# Existence, uniqueness and conditioning of the Fermi-level search

## 1. Premises

I look at the occupation step of one self-consistent-field (SCF) iteration. The diagonalisation has delivered a finite list of levels $\varepsilon_i$, which I hold fixed while I search for the Fermi level $\mu$. Each level carries a weight $w_i>0$, the number of electrons it can hold. The weight includes the spin multiplicity, any orbital degeneracy and, in a periodic system, the weight of the k-point. For a spin-polarised system with one common $\mu$, the levels of both spins enter the same list. The total capacity is $G=\sum_i w_i$.

I write $\tau=k_BT$, take $\tau>0$, and use Fermi–Dirac occupations:

$$
f_i(\mu)=\frac{1}{1+e^{(\varepsilon_i-\mu)/\tau}},\qquad N(\mu)=\sum_i w_i f_i(\mu). \tag{1}
$$

The task is to find $\mu_*$ with $N(\mu_*)=N_e$, where the prescribed electron number satisfies $0<N_e<G$. Because the zero of energy is arbitrary, I measure errors in $\mu$ in absolute terms.

## 2. Existence and uniqueness

Put $x_i=(\varepsilon_i-\mu)/\tau$. Then $df_i/dx_i=-e^{x_i}/(1+e^{x_i})^2=-f_i(1-f_i)$ and $dx_i/d\mu=-1/\tau$. The sum in (1) is finite, so I differentiate term by term:

$$
\frac{dN}{d\mu}=\frac1\tau\sum_i w_i f_i(1-f_i)=\frac1\tau\sum_i\frac{w_i}{4\cosh^2(x_i/2)}>0. \tag{2}
$$

The inequality is strict because $0<f_i<1$ at every finite $\mu$ and all weights are positive.

As $\mu\to-\infty$ every $f_i$ tends to 0, and as $\mu\to+\infty$ every $f_i$ tends to 1. The continuous function $N$ therefore runs from 0 to $G$, and by the intermediate value theorem it takes the value $N_e$. By (2) it is strictly increasing, so it takes that value once. The root $\mu_*$ exists and is unique. The premise on $N_e$ is needed: since $0<N(\mu)<G$, there is no finite root for $N_e=0$ or $N_e=G$.

## 3. A bracket and the cost of bisection

Let $\varepsilon_{\min}$ and $\varepsilon_{\max}$ be the ends of the list. At fixed $\mu$ the occupation decreases with the level energy, so

$$
\frac{G}{1+e^{(\varepsilon_{\max}-\mu)/\tau}}\le N(\mu)\le\frac{G}{1+e^{(\varepsilon_{\min}-\mu)/\tau}}.
$$

I set each bound equal to $N_e$ and solve for $\mu$. The upper bound gives $\mu_-$ and the lower bound gives $\mu_+$:

$$
\mu_-=\varepsilon_{\min}+\tau\ln\frac{N_e}{G-N_e},\qquad \mu_+=\varepsilon_{\max}+\tau\ln\frac{N_e}{G-N_e}. \tag{3}
$$

By construction $N(\mu_-)\le N_e\le N(\mu_+)$, so the root lies in $[\mu_-,\mu_+]$. The width of this bracket is $W=\varepsilon_{\max}-\varepsilon_{\min}$, independent of temperature.

A bisection step evaluates the sign of $N-N_e$ at the midpoint. If the sign is negative the midpoint replaces the lower end; otherwise it replaces the upper end. Monotonicity keeps the root inside, and after $K$ steps the width is $W/2^K$. To reach a width no larger than a tolerance $\mathrm{tol}<W$ I need

$$
K=\left\lceil\log_2\frac{W}{\mathrm{tol}}\right\rceil \tag{4}
$$

steps. This count does not involve the slope of $N$. The argument that the root stays inside the bracket presupposes that each sign is evaluated correctly, a premise I drop in Section 7.

## 4. What the root is sensitive to

Let $\chi$ denote the slope (2) at the root. Since $\chi>0$, the implicit function theorem makes $\mu_*$ a smooth function of $N_e$ and of the levels. Each $f_i$ depends on the difference $\mu-\varepsilon_i$, so to first order

$$
\delta f_i=\frac{f_i(1-f_i)}{\tau}\,(\delta\mu_*-\delta\varepsilon_i).
$$

I multiply by $w_i$, sum, equate the result to $\delta N_e$ and solve for the shift:

$$
\delta\mu_*=\frac{\delta N_e}{\chi}+\sum_i a_i\,\delta\varepsilon_i,\qquad a_i=\frac{w_if_i(1-f_i)}{\tau\chi}. \tag{5}
$$

**Errors in the levels.** The $a_i$ are positive and sum to 1, so the second term is a weighted mean of the level shifts. The resulting bound also holds for finite shifts. If every $|\delta\varepsilon_i|\le\delta$, the perturbed count $\tilde N$ obeys $N(\mu-\delta)\le\tilde N(\mu)\le N(\mu+\delta)$. Hence $\tilde N(\mu_*-\delta)\le N_e\le\tilde N(\mu_*+\delta)$, and the root moves by at most $\delta$. Errors in the levels are not amplified, whatever the spectrum.

**Errors in the count.** The absolute condition number with respect to the electron number is $1/\chi$. If levels of total weight $G_1>0$ lie within $\tau$ of the root, as I take to be the case for a metal, they have $|x_i|\le1$, and (2) gives $1/\chi\le4\cosh^2(1/2)\,\tau/G_1$. A gap around the root can remove this bound, and I treat that case next.

**Errors in the occupations.** When $\mu$ departs from $\mu_*$, all occupations move in the same direction. The absolute values in the following sum can therefore be taken outside it:

$$
\sum_i w_i\,|f_i(\mu)-f_i(\mu_*)|=|N(\mu)-N_e|. \tag{6}
$$

A small residual in the count thus guarantees a small total error in the occupations, however far $\mu$ is from the root.

For the SCF iteration I also want the response of the occupations to level shifts at fixed $N_e$. There $|\delta\mu_*-\delta\varepsilon_i|\le2\delta$, so to first order $\sum_iw_i|\delta f_i|\le2\chi\delta$. A small $\chi$ thus makes $\mu_*$ sensitive to the count, and it also makes the first-order response of the occupations to level shifts small.

## 5. The root inside a gap

I now add a premise. The levels split into a lower set $V$ and an upper set $C$, and the weights in $V$ add up to $N_e$. The top of $V$ is $\varepsilon_v$, with total weight $g_v$. The bottom of $C$ is $\varepsilon_c$, with total weight $g_c$. Both edge degeneracies include spin. The gap is $E_g=\varepsilon_c-\varepsilon_v>0$ and its centre is $\mu_{\rm mid}=(\varepsilon_v+\varepsilon_c)/2$.

Subtracting $N_e=\sum_Vw_i$ from (1) gives

$$
N-N_e=n-p,\qquad n=\sum_Cw_if_i,\qquad p=\sum_Vw_i(1-f_i). \tag{7}
$$

At the root, the electrons above the gap balance the holes below it. I introduce

$$
u=\frac{\mu-\mu_{\rm mid}}{\tau},\qquad q=e^{-E_g/2\tau},
$$

and the effective edge weights

$$
A_v=\sum_Vw_i\,e^{-(\varepsilon_v-\varepsilon_i)/\tau},\qquad A_c=\sum_Cw_i\,e^{-(\varepsilon_i-\varepsilon_c)/\tau}. \tag{8}
$$

For a level in $C$ let $b_i=e^{(\mu-\varepsilon_i)/\tau}$, so that $f_i=b_i/(1+b_i)$ and $b_i\le qe^{u}$. For a level in $V$ let $b_i=e^{(\varepsilon_i-\mu)/\tau}$, so that $1-f_i=b_i/(1+b_i)$ and $b_i\le qe^{-u}$. By (8), the weighted sums of the $b_i$ over $C$ and $V$ are $A_cqe^u$ and $A_vqe^{-u}$. Bounding the denominators $1+b_i$ from both sides gives

$$
\frac{A_cqe^{u}}{1+qe^{u}}\le n<A_cqe^{u},\qquad \frac{A_vqe^{-u}}{1+qe^{-u}}\le p<A_vqe^{-u}. \tag{9}
$$

The two upper bounds, which are the Boltzmann forms of $n$ and $p$, are equal at $u=u_0$. I define this point and two abbreviations:

$$
u_0=\tfrac12\ln\frac{A_v}{A_c},\qquad s=\sqrt{A_vA_c},\qquad r=q\,e^{|u_0|}.
$$

The Boltzmann forms then read $sq\,e^{u-u_0}$ and $sq\,e^{-(u-u_0)}$, and their sum is $2sq\cosh(u-u_0)$. In both sets $f_i(1-f_i)=b_i/(1+b_i)^2$, and every $b_i$ is at most $b=qe^{|u|}$. Equation (2) therefore gives, at any $\mu$,

$$
\frac{2sq\cosh(u-u_0)}{(1+b)^2}\le\tau\frac{dN}{d\mu}\le2sq\cosh(u-u_0). \tag{10}
$$

To locate the root I assume $r\le\ln2$. At $u=u_0+r$ I take the lower bound on $n$ and the upper bound on $p$ from (9), and use $\ln(1+y)\le y$:

$$
\ln\frac np>2r-\ln\!\left(1+qe^{u_0+r}\right)\ge2r-re^{r}\ge0.
$$

So $n>p$ there. At $u=u_0-r$ the same argument with $n$ and $p$ exchanged gives $n<p$. The root lies between these two points:

$$
\left|\mu_*-\mu_{\rm mid}-\frac\tau2\ln\frac{A_v}{A_c}\right|<\tau r. \tag{11}
$$

At the root, then, $b\le re^r\le2r$ and $1\le\cosh(u-u_0)\le\cosh r$. Inserting these in (10),

$$
\frac{1}{(1+2r)^2}\le\frac{\tau\chi}{2sq}\le\cosh r. \tag{12}
$$

It remains to replace the effective weights by the degeneracies. If every other level lies at least $\Delta$ beyond its own edge, (8) shows that $A_v-g_v$ and $A_c-g_c$ both lie between 0 and $Ge^{-\Delta/\tau}$. Under the two conditions $r\ll1$ and $Ge^{-\Delta/\tau}\ll\min(g_v,g_c)$, (11) and (12) become

$$
\boxed{\;\mu_*\simeq\mu_{\rm mid}+\frac{k_BT}{2}\ln\frac{g_v}{g_c},\qquad \chi\simeq\frac{2\sqrt{g_vg_c}}{k_BT}\,e^{-E_g/2k_BT}\;} \tag{13}
$$

The root is displaced from midgap away from the edge with the larger degeneracy. The condition number with respect to the count is $1/\chi\simeq\tau e^{E_g/2\tau}/(2\sqrt{g_vg_c})$. In this sense the Fermi level is exponentially ill-conditioned, although it is unique and insensitive to errors in the levels.

## 6. Closed form for two levels

If the list contains just the two edge levels, then $A_v=g_v$, $A_c=g_c$, $s=\sqrt{g_vg_c}$ and $G=g_v+g_c$. I can then solve the balance without any condition on $r$. The carrier numbers are

$$
n=\frac{g_c}{1+e^{-u}/q},\qquad p=\frac{g_v}{1+e^{u}/q}.
$$

Setting $n=p$ and clearing denominators gives $g_ce^u-g_ve^{-u}=(g_v-g_c)q$. The left side equals $2s\sinh(u-u_0)$, so

$$
\mu_*=\mu_{\rm mid}+\frac\tau2\ln\frac{g_v}{g_c}+\tau\operatorname{arsinh}\frac{(g_v-g_c)\,q}{2s}. \tag{14}
$$

For the slope, let $m$ be the common value of $n$ and $p$. Then $g_v/m-1=e^u/q$ and $g_c/m-1=e^{-u}/q$. Multiplying the two eliminates $u$ and leaves $(1-q^2)m^2+q^2Gm-q^2s^2=0$. Since $0<q<1$, this quadratic has one positive root,

$$
m=\frac{2s^2q}{qG+D},\qquad D=\sqrt{4s^2+q^2(g_v-g_c)^2}.
$$

Equation (2) reads $\tau\chi=m(1-m/g_c)+m(1-m/g_v)=m(2-mG/s^2)$. The last bracket equals $2D/(qG+D)$, and therefore

$$
\chi=\frac{4s^2qD}{\tau\,(qG+D)^2}. \tag{15}
$$

As $q\to0$, the last term of (14) vanishes and $D\to2s$, so that $\tau\chi/q\to2s$. Both parts of (13) are recovered.

## 7. A finite error in the count

I return to the general gapped list and allow an absolute error $\eta$ in the count. It may be a stopping tolerance on $|N-N_e|$ or a bound on the rounding error of the sum (1). By monotonicity, the values of $\mu$ with $|N-N_e|\le\eta$ form an interval around the root, which I call the window.

For $b\ll1$, (10) fixes the slope as $2sq\cosh(u-u_0)/\tau$. By (11), moving the centre of the hyperbolic cosine from $u_0$ to the root changes it by a factor between $e^{-r}$ and $e^{r}$. For $r\ll1$ I integrate from the root and obtain

$$
N(\mu)-N_e\simeq2sq\,\sinh\frac{\mu-\mu_*}{\tau}. \tag{16}
$$

The window is thus $|\mu-\mu_*|\le d$, with half-width

$$
d\simeq\tau\operatorname{arsinh}\frac{\eta}{2sq}. \tag{17}
$$

I still have to check that $b$ is small throughout. Inside the window $|u|\le|u_0|+r+d/\tau$, and $e^{\operatorname{arsinh}y}\le1+2y$ for $y\ge0$. Together these give $b\le e^r[r+\eta/\min(A_v,A_c)]$. The premises of (17) are therefore $r\ll1$ and $\eta\ll\min(A_v,A_c)$.

There are two regimes. For $\eta\ll2sq$, (17) reduces to the linear estimate $d\simeq\eta/\chi$ of (5). For $\eta\gg2sq$, I use $\operatorname{arsinh}y\simeq\ln2y$ and find

$$
d\simeq\frac{E_g}{2}-\tau\ln\frac s\eta .
$$

As $\tau\to0$ at fixed $\eta$, the window fills the gap.

If the computed count errs by at most $\eta$, its sign relative to $N_e$ is correct outside the window but has no guarantee inside. The lower end of the bisection bracket then cannot rise above the window, and the upper end cannot fall below it. After the $K$ steps of (4), any point of the final bracket is within $d+\mathrm{tol}$ of the root. Further steps reduce the second term and leave the first unchanged.

## 8. A well-conditioned equation for the same root

In (1) the small difference $n-p$ is added to $N_e$, which is then subtracted again. Equation (7) performs that subtraction analytically. I can compute $n$ and $p$ separately as sums of positive terms, evaluating each hole occupation directly as $1/(1+e^{(\mu-\varepsilon_i)/\tau})$, and solve

$$
h(\mu)=\ln n-\ln p=0.
$$

This equation has the same root as $N=N_e$. Differentiating the two sums as in (2),

$$
\tau\frac{dh}{d\mu}=\frac{\sum_Cw_if_i(1-f_i)}{\sum_Cw_if_i}+\frac{\sum_Vw_i(1-f_i)f_i}{\sum_Vw_i(1-f_i)}. \tag{18}
$$

Let $f_v$ and $f_c$ be the occupations of the two edges. The first ratio is a weighted mean of $1-f_i$ over $C$, so it is at least $1-f_c$ and below 1. The second is a weighted mean of $f_i$ over $V$, so it is at least $f_v$ and below 1. Because $f_v>f_c$, at every $\mu$

$$
1<\tau\frac{dh}{d\mu}<2.
$$

The mean value theorem now gives $|\mu-\mu_*|\le\tau|h(\mu)|$. Suppose $n$ and $p$ are each computed with a relative error of at most $\rho<1$. The error in $h$ is then at most $\ln[(1+\rho)/(1-\rho)]=2\operatorname{artanh}\rho$, so the computed sign of $h$ is correct whenever $|\mu-\mu_*|$ exceeds

$$
d_h=2\tau\operatorname{artanh}\rho. \tag{19}
$$

The gap does not appear in this bound. The slope bounds also supply an iteration that needs no bracket:

$$
\mu^{(j+1)}=\mu^{(j)}-\frac\tau2\,h\big(\mu^{(j)}\big). \tag{20}
$$

The root is its fixed point, and the derivative of the map, $1-(\tau/2)\,dh/d\mu$, lies between 0 and $1/2$. From any starting value, each step at least halves the error.

This reformulation rests on the premise that the weights in $V$ add up to $N_e$. It removes the amplification of errors made in summing the count. A real change of $N_e$ still moves the root by $\delta N_e/\chi$ to first order.

## 9. Numerical illustration: a two-level model of N₂

I model the N₂ molecule by a nondegenerate highest occupied orbital (HOMO) and a doubly degenerate lowest unoccupied orbital (LUMO), with no other levels in the list. Including spin, $g_v=$ 2 and $g_c=$ 4, and the two levels share $N_e=g_v$ electrons. I take an assumed gap of 8 eV, so the numbers below belong to this model. Energies are measured from midgap. I choose $\tau=$ 0.1 eV, a bracket tolerance of 1 × 10⁻⁹ eV, a count error $\eta=$ 1 × 10⁻¹⁰ and a relative error $\rho=$ 1 × 10⁻¹⁰.

**Search.** The bracket (3) runs from −4.07 eV to 3.93 eV. Its width is $W=E_g$, and (4) gives 33 bisection steps.

**Root.** Here $q=$ 4.25 × 10⁻¹⁸ and $r=$ 6.01 × 10⁻¹⁸, so the conditions of (13) are met. The root lies at $-(\tau/2)\ln2=$ −34.7 meV, displaced towards the HOMO because the LUMO has twice its weight. The last term of (14) adds −1.50 × 10⁻¹⁹ eV.

**Conditioning.** The slope is $\chi=$ 2.40 × 10⁻¹⁶ electrons per eV, and the condition number is $1/\chi=$ 4.16 × 10¹⁵ eV per electron. The count error exceeds $2sq=$ 2.40 × 10⁻¹⁷, so I use (17) in place of the linear estimate and find $d=$ 1.59 eV. Every $\mu$ from −1.63 eV to 1.56 eV passes the test $|N-N_e|\le\eta$. This window covers 39.8 percent of the gap, yet by (6) the occupations anywhere in it are correct to a total of $\eta$ electrons.

Keeping the gap, $\eta$ and $\rho$ fixed and varying the temperature, (13), (17) and (19) give the following values. The largest $r$ among the rows is 6.42 × 10⁻⁵.

| $\tau$ (eV) | $\mu_*-\mu_{\rm mid}$ (meV) | $1/\chi$ (eV per electron) | $d$ (eV) | $d_h$ (eV) |
|---|---|---|---|---|
| 0.05 | −17.3 | 4.90 × 10³² | 2.80 | 1.00 × 10⁻¹¹ |
| 0.1 | −34.7 | 4.16 × 10¹⁵ | 1.59 | 2.00 × 10⁻¹¹ |
| 0.2 | −69.3 | 1.72 × 10⁷ | 0.00172 | 4.00 × 10⁻¹¹ |
| 0.4 | −139 | 1560 | 1.56 × 10⁻⁷ | 8.00 × 10⁻¹¹ |

Cooling widens the window $d$ of the direct count until, in the first row, it covers more than half the gap. The uncertainty $d_h$ of the logarithmic balance shrinks in proportion to $\tau$.

The plot below shows $d$ from (17) and $d_h$ from (19) against $\tau$ for $E_g=$ 8 eV, $\eta=$ 1 × 10⁻¹⁰ and $\rho=$ 1 × 10⁻¹⁰. The two regimes of (17) meet where $2sq=\eta$, at $\tau=$ 0.162 eV: on the warmer side $d$ follows the linear estimate $\eta/\chi$ and falls steeply, while on the colder side it levels off towards $E_g/2$. Over the whole range $d_h$ stays orders of magnitude below $d$.

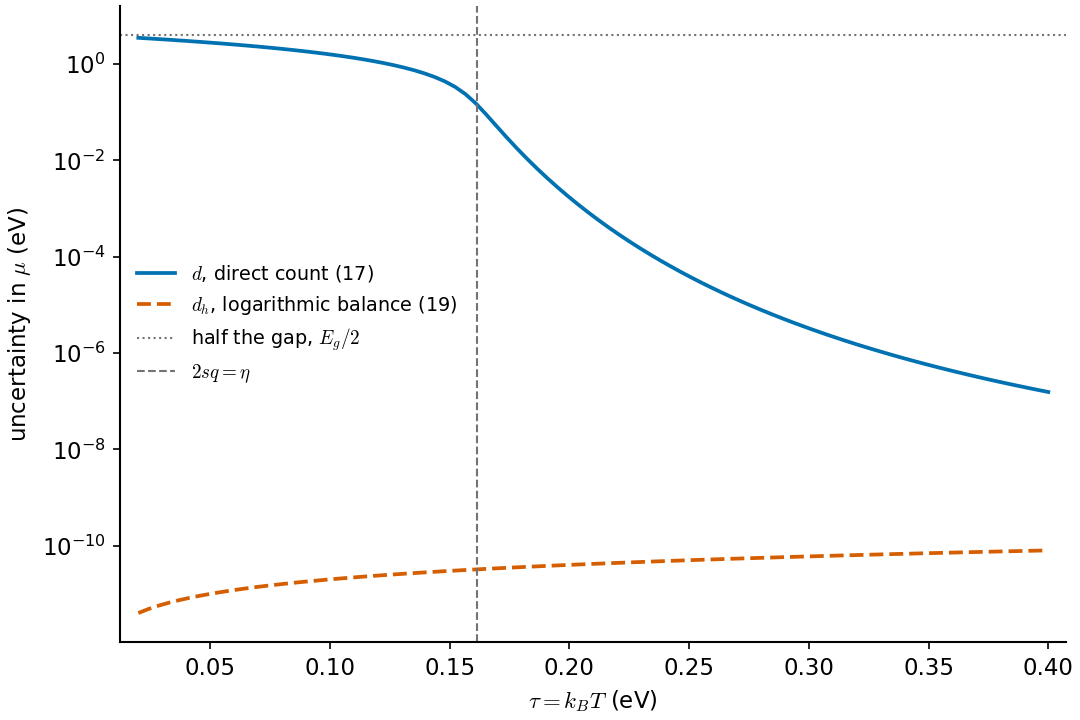

Finally, I start (20) at midgap. There $n$ and $p$ have the same denominator $1+1/q$, so $h=\ln(g_c/g_v)=\ln2$, and the first step lands on $-(\tau/2)\ln2$. At $\tau=$ 0.1 eV, apart from errors in evaluating $h$, this single step is within 1.50 × 10⁻¹⁹ eV of the root (14).